An electron in helium is attracted by a nucleus of charge 2 and repelled by its partner. Let the partner be a fixed, spherical cloud with density proportional to $e^{-2\zeta r}$, where $r$ is the distance from the nucleus in Bohr radii $a_0$. The value $\zeta=27/16$ minimizes the atom's energy for orbitals of this single-exponential form. If $V(r)$ is the electron's potential energy in hartree, then $-rV(r)$ is the point charge at the nucleus that would give the same energy at that distance.

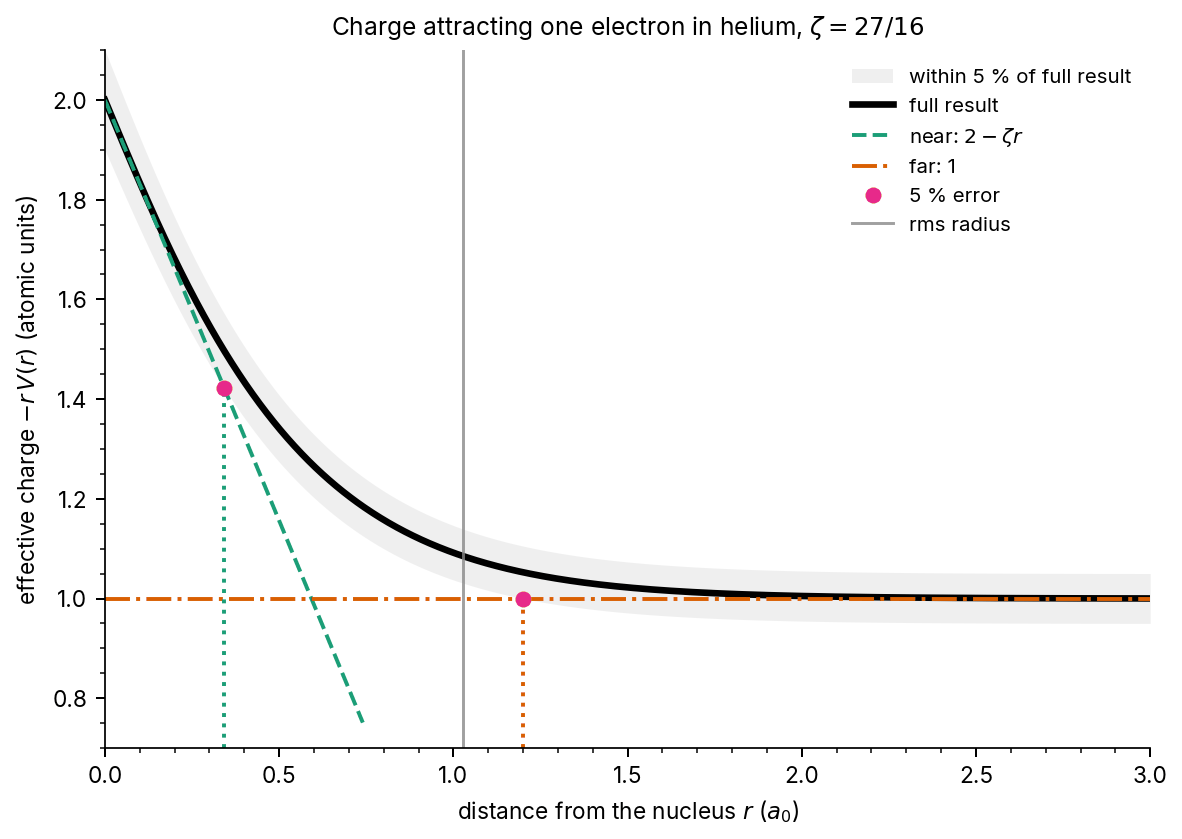

Start at the left edge. Close to the nucleus, almost all of the partner's cloud lies farther out than the electron. A spherical shell exerts no force inside itself, but it does produce a constant potential. Summed over all shells, the repulsion energy at the centre is the cloud's mean inverse radius, $\langle 1/r\rangle=\zeta$. Hence $V\approx-2/r+\zeta$, and multiplying by $-r$ gives the teal line, $2-\zeta r$. The initial slope therefore comes from charge outside the electron's position, not from charge enclosed.

Farther out, the electron has more of the cloud beneath it. Enclosed charge acts as if it sat at the nucleus, so the repulsion approaches $1/r$ and the effective charge approaches $2-1=1$, the orange line. Adding the contributions from inside and outside gives the black curve:

$$
-rV(r)=1+e^{-2\zeta r}(1+\zeta r).
$$

The grey band now sets the working ranges. The teal line leaves it at the left magenta point, and the orange line enters it at the right one. To within 5%:

- **$r\lesssim0.34\,a_0$:** use $2-\zeta r$.
- **$r\gtrsim1.2\,a_0$:** use 1.
- **In between:** use the full expression.

Could one simply switch formulas where the teal and orange lines cross? Go straight up from the crossing to the black curve. The height of that step, divided by the curve's value there, is an error of about a fifth. The crossing lies at $r=1/\zeta$, which is also the most probable distance of an electron in this orbital.

The middle range matters more than its width suggests. The fraction of an electron's charge within radius $r$ is

$$
Q(r)=1-e^{-2\zeta r}(1+2\zeta r+2\zeta^2r^2).
$$

It is about 0.11 at the first limit and 0.77 at the second, so about two thirds of the charge lies where neither short formula reaches 5% accuracy. Even the vertical line at the root-mean-square radius falls in this range.

These limits measure agreement with the full result for this model cloud; a more accurate helium orbital would shift them.